Dear colleague,

A one-atom-high silver island on an Ag(111) terrace, part of a contact layer grown by molecular-beam epitaxy, sits at the centre of a closed circular cell and covers a fraction θ of it. Its capture number is

σ = 4π(1 − θ) / B(θ), with B(θ) = −ln θ − (1 − θ)(3 − θ)/2 and 0 < θ < 1.

At θ = 0.1 this gives σ = 11.3. Below are two derivations, one from the density of adatoms and one from the lifetime of a single adatom, followed by what each of them assumes.

1. CONVENTIONS AND COMMON PREMISES

The island has radius R and the cell has radius L, so θ = R²/L². If every island has the same cell, the island density is 1/(πL²). The beam deposits F atoms per unit area and time, uniformly. The adatoms diffuse on the free terrace R < r < L with a constant coefficient D, defined so that the mean square displacement in the plane on an unbounded terrace is 4Dt.

An adatom that reaches the island edge is bound there for good. None crosses the outer edge of the cell, none desorbs, and none forms a new island. R and L are held fixed while the adatoms reach their steady state.

Let N be the mean number of adatoms on the free terrace of the cell. The density is averaged over the whole cell, island included:

n̄ = N/(πL²).

The capture number is defined by

(adatoms captured from the terrace per unit time) = σ D n̄.

Atoms that land on top of the island belong to neither side of this definition. They are assumed not to enter the terrace population. In the steady state the capture rate therefore equals the deposition rate on the free terrace,

capture rate = Fπ(L² − R²) = FπL²(1 − θ).

Both derivations use this balance. What remains is to find N, and here they part.

2. FIRST DERIVATION: THE DENSITY PROFILE

Let n(r) be the steady adatom density. Fick's law and conservation of atoms give

(D/r) d/dr (r dn/dr) + F = 0 for R < r < L.

The absorbing island requires n(R) = 0. The closed outer edge requires dn/dr = 0 at r = L.

Multiply the equation by r/D and integrate from r to L. The term at L vanishes, which leaves

r dn/dr = F(L² − r²)/(2D).

Divide by r and integrate again, from R to r:

n(r) = (F/4D) [2L² ln(r/R) − (r² − R²)].

At r = R the slope gives an inward current 2πR D dn/dr = Fπ(L² − R²), in agreement with the balance above.

The number of adatoms is

N = ∫ 2πr n(r) dr, taken from R to L.

Two integrals are needed. The first, by parts, is

∫ r ln(r/R) dr = (L²/2) ln(L/R) − (L² − R²)/4.

The second is

∫ r(r² − R²) dr = (L² − R²)²/4.

Insert both, with L² − R² = L²(1 − θ) and ln(L/R) = −(1/2) ln θ:

N = (πF/2D) [2L² ∫ r ln(r/R) dr − ∫ r(r² − R²) dr]

  = (πFL⁴/2D) [−(1/2) ln θ − (1 − θ)/2 − (1 − θ)²/4]

  = (πFL⁴/4D) [−ln θ − (1 − θ) − (1 − θ)²/2].

The last two terms combine, because

(1 − θ) + (1 − θ)²/2 = (1 − θ)(2 + 1 − θ)/2 = (1 − θ)(3 − θ)/2.

Hence

N = πFL⁴ B(θ)/(4D) and n̄ = FL² B(θ)/(4D).

Dividing the capture rate by D n̄ gives

σ = FπL²(1 − θ) / [FL² B(θ)/4] = 4π(1 − θ)/B(θ).

F, D and L have cancelled. The capture number depends on θ alone.

3. SECOND DERIVATION: THE LIFETIME OF ONE ADATOM

Now follow a single adatom from landing to capture. No density profile is needed.

Step A: from lifetime to capture number.

Let S(t) be the probability that an adatom, landed at a random point of the free terrace, is still free after a time t. Its mean lifetime is ⟨T⟩ = ∫ S(t) dt, from 0 to ∞. Atoms have been landing on the free terrace at the constant rate FπL²(1 − θ), and those that landed a time t ago survive with probability S(t). Summing over all past landings gives

N = FπL²(1 − θ) ⟨T⟩.

With n̄ = N/(πL²) and the same capture rate as before, the definition becomes

σ = πL²/(D⟨T⟩).

The capture number is thus the cell area divided by D times the mean lifetime.

Step B: the walk as a chain of rings.

Only the distance r from the centre matters. In a short time τ the radial part of the displacement has variance 2Dτ. The tangential part also has variance 2Dτ and lengthens r on average by 2Dτ/(2r). The distance therefore drifts outward at the mean rate D/r and spreads with variance 2D per unit time.

Represent this by jumps between rings of width a, with centres r_k = R + ka, for k = 1, 2, ..., M. Ring 0, centred on the island edge, absorbs. The inner edge of ring k is s_k = r_k − a/2, and the last ring ends at L. Choose the jump rates

inward: d_k = D s_k/(a² r_k),

outward: u_k = D s_(k+1)/(a² r_k), with u_M = 0.

They have the required moments. The drift is a(u_k − d_k) = D/r_k, since s_(k+1) − s_k = a. The variance rate is a²(u_k + d_k) = 2D, since s_(k+1) + s_k = 2r_k. Both hold in every ring short of the last, where u_M = 0 reflects the walker.

Step C: the time to move one ring inward.

Let h_k be the mean time a walker in ring k needs to reach ring k − 1 for the first time. It waits 1/(d_k + u_k) on average. If it then jumps outward, it must first return to ring k and start again:

h_k = 1/(d_k + u_k) + [u_k/(d_k + u_k)] (h_(k+1) + h_k).

Multiply by d_k + u_k and cancel u_k h_k:

d_k h_k = 1 + u_k h_(k+1).

Now multiply by r_k. The rates satisfy r_k u_k = r_(k+1) d_(k+1), so

r_k d_k h_k = r_k + r_(k+1) d_(k+1) h_(k+1).

Applied repeatedly out to the last ring, this gives

r_k d_k h_k = r_k + r_(k+1) + ... + r_M.

A ring with centre r_j has area 2πr_j a. The sum on the right is therefore the area outside s_k divided by 2πa, that is (L² − s_k²)/(2a). With r_k d_k = D s_k/a²,

h_k = a (L² − s_k²)/(2D s_k).

In the limit a → 0, the mean time to gain a distance ds toward the island is g(s) ds, with

g(s) = (L² − s²)/(2Ds).

Step D: the average over landing points.

An adatom that lands at r must pass every s between r and R, so its mean lifetime is T(r) = ∫ g(s) ds from R to r. In the average over landing points, g(s) counts for all atoms that land outside s. Their share of the free terrace is (L² − s²)/(L² − R²). Hence

⟨T⟩ = ∫ g(s) (L² − s²)/(L² − R²) ds, from R to L

    = 1/[2D(L² − R²)] ∫ (L² − s²)²/s ds.

Substitute x = s²/L², so that ds/s = dx/(2x):

⟨T⟩ = L²/[4D(1 − θ)] ∫ (1 − x)²/x dx, from θ to 1.

Since (1 − x)²/x = 1/x − 2 + x, the integral is

−ln θ − 2(1 − θ) + (1 − θ²)/2 = −ln θ − (1 − θ)(3 − θ)/2 = B(θ).

Therefore

⟨T⟩ = L² B(θ)/[4D(1 − θ)],

and Step A returns

σ = πL²/(D⟨T⟩) = 4π(1 − θ)/B(θ).

The chain can also be solved before the limit is taken. With T_k the mean lifetime from ring k and T_0 = 0, the equations are

(d_k + u_k) T_k − d_k T_(k−1) − u_k T_(k+1) = 1.

For 40 rings at θ = 0.1, their direct numerical solution gives σ = 11.34. The closed formula gives 11.34.

4. TWO CHECKS OF THE FORMULA

Nearly full cell. Put ε = 1 − θ. The series −ln(1 − ε) = ε + ε²/2 + ε³/3 + ... and the identity (1 − θ)(3 − θ)/2 = ε + ε²/2 give

B = ε³/3 + ε⁴/4 + ε⁵/5 + ...

Every term is positive, so σ is positive. Division by ε gives

σ = 4π/(ε²/3 + ε³/4 + ε⁴/5 + ...).

The denominator shrinks as ε shrinks, so σ rises steadily with θ. As θ → 1 it approaches 12π/(1 − θ)².

A straight strip must give the same limit. For a strip of width w = L − R with one absorbing and one closed edge, the mean lifetime from a distance y to the absorbing edge obeys D d²T/dy² = −1, with T(0) = 0 and dT/dy = 0 at y = w. So T(y) = (2wy − y²)/(2D), and its average over the strip is w²/(3D). For a narrow ring ε → 2w/L, and πL²/(D⟨T⟩) = 3πL²/w² → 12π/ε². The two agree.

Small island. As θ → 0 the polynomial part of B tends to 3/2, so σ approaches 4π/(−ln θ − 3/2). It falls to zero logarithmically.

How small must the coverage be for the small-island form to replace the full formula? Both are plotted against θ, the only variable on which σ depends, and your coverage is marked. The curves merge towards low θ, but at θ = 0.1 they are clearly apart, with 15.7 from the small-island form and 11.3 from the full formula.

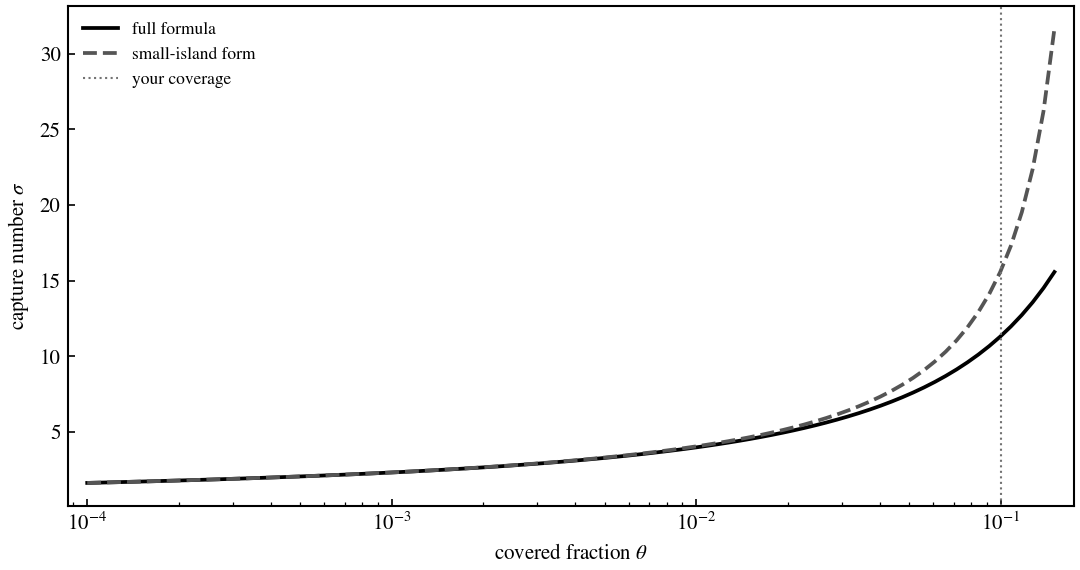

5. NUMBERS FOR YOUR COVERAGE

At θ = 0.1 the bracket is B = 0.998 and σ = 11.3. No property of silver enters this value.

If you average the density over the free terrace instead, the density is n_f = n̄/(1 − θ). The same capture rate then requires σ_f = (1 − θ)σ, which is 10.2 here. The pair σ_f, n_f and the pair σ, n̄ give the same rate; mixed pairs do not. Some values:

θ = 0.01: σ = 3.98, σ_f = 3.94
θ = 0.05: σ = 7.49, σ_f = 7.11
θ = 0.1: σ = 11.3, σ_f = 10.2
θ = 0.2: σ = 20.5, σ_f = 16.4
θ = 0.4: σ = 55.3, σ_f = 33.2

An error in the measured coverage carries over as follows. Since dB/dθ = −(1 − θ)²/θ,

d ln σ/d ln θ = (1 − θ)²/B − θ/(1 − θ).

At θ = 0.1 this is 0.701. A small relative error in θ thus reappears in σ multiplied by that factor.

For densities and times, take a model terrace with an assumed cell radius L = 50 nm, an assumed flux F = 0.1 atoms per nm² and second, and an assumed diffusion coefficient D = 10⁶ nm²/s. The results are those of the model, not of silver:

mean lifetime ⟨T⟩ = 0.693 ms
cell-averaged density n̄ = 6.23 × 10⁻⁵ per nm²
mean number of adatoms in the cell N = 0.490

N is below one. It is a mean over time or over many equal cells, and the density n(r) is to be read in the same way.

The model also tells how far the island edge moves during one mean lifetime. In that time the island captures FπL²(1 − θ)⟨T⟩ = N atoms. If each enlarges the island by one site, and N_s is the number of sites per area, the relative growth of the island area is

N/(N_s πR²) = n̄/(N_s θ).

With an assumed N_s = 14 sites per nm² this is 4.45 × 10⁻⁵. In the model, the premise of a fixed edge thus neglects this relative change of area per lifetime.

6. WHAT EACH ROUTE ASSUMES

Both routes use the premises of section 1: the circular closed cell, the uniform beam, the constant D, the perfectly absorbing edge, and the absence of desorption and of new islands.

The density route assumes in addition

• that the mean density varies smoothly and obeys Fick's law at each point;
• that this density is steady;
• that absorption can be expressed as n(R) = 0 and closure as dn/dr = 0 at r = L.

It makes no statement about the path of an individual atom.

The lifetime route assumes in addition

• that each adatom moves independently of the others and without memory, so that after every jump the walk starts afresh;
• that the jump length can be taken to zero compared with R and L − R;
• that the beam has been steady long enough for the sum over past landings to have converged.

It uses neither a density gradient nor a boundary value of the density.

The uniform beam is essential to the result in both routes: it sets the source term F in the first and the distribution of landing points in the second. The case of a closed shutter shows this. Without deposition, the density at late times is the slowest mode, which decays as exp(−Dκ²t). Its radial part is

J₀(κr)Y₀(κR) − Y₀(κr)J₀(κR),

which vanishes at r = R. Zero slope at r = L requires

J₀(κR)Y₁(κL) − Y₀(κR)J₁(κL) = 0,

and κ is the smallest positive root. The island then captures Dκ²N atoms per unit time, so the definition of section 1 gives σ = πL²κ². At θ = 0.1 this is 10.3, smaller than the value 11.3 under the beam. The formula 4π(1 − θ)/B(θ) therefore belongs to the density measured during steady deposition, and the late decay after the shutter closes calls for πL²κ².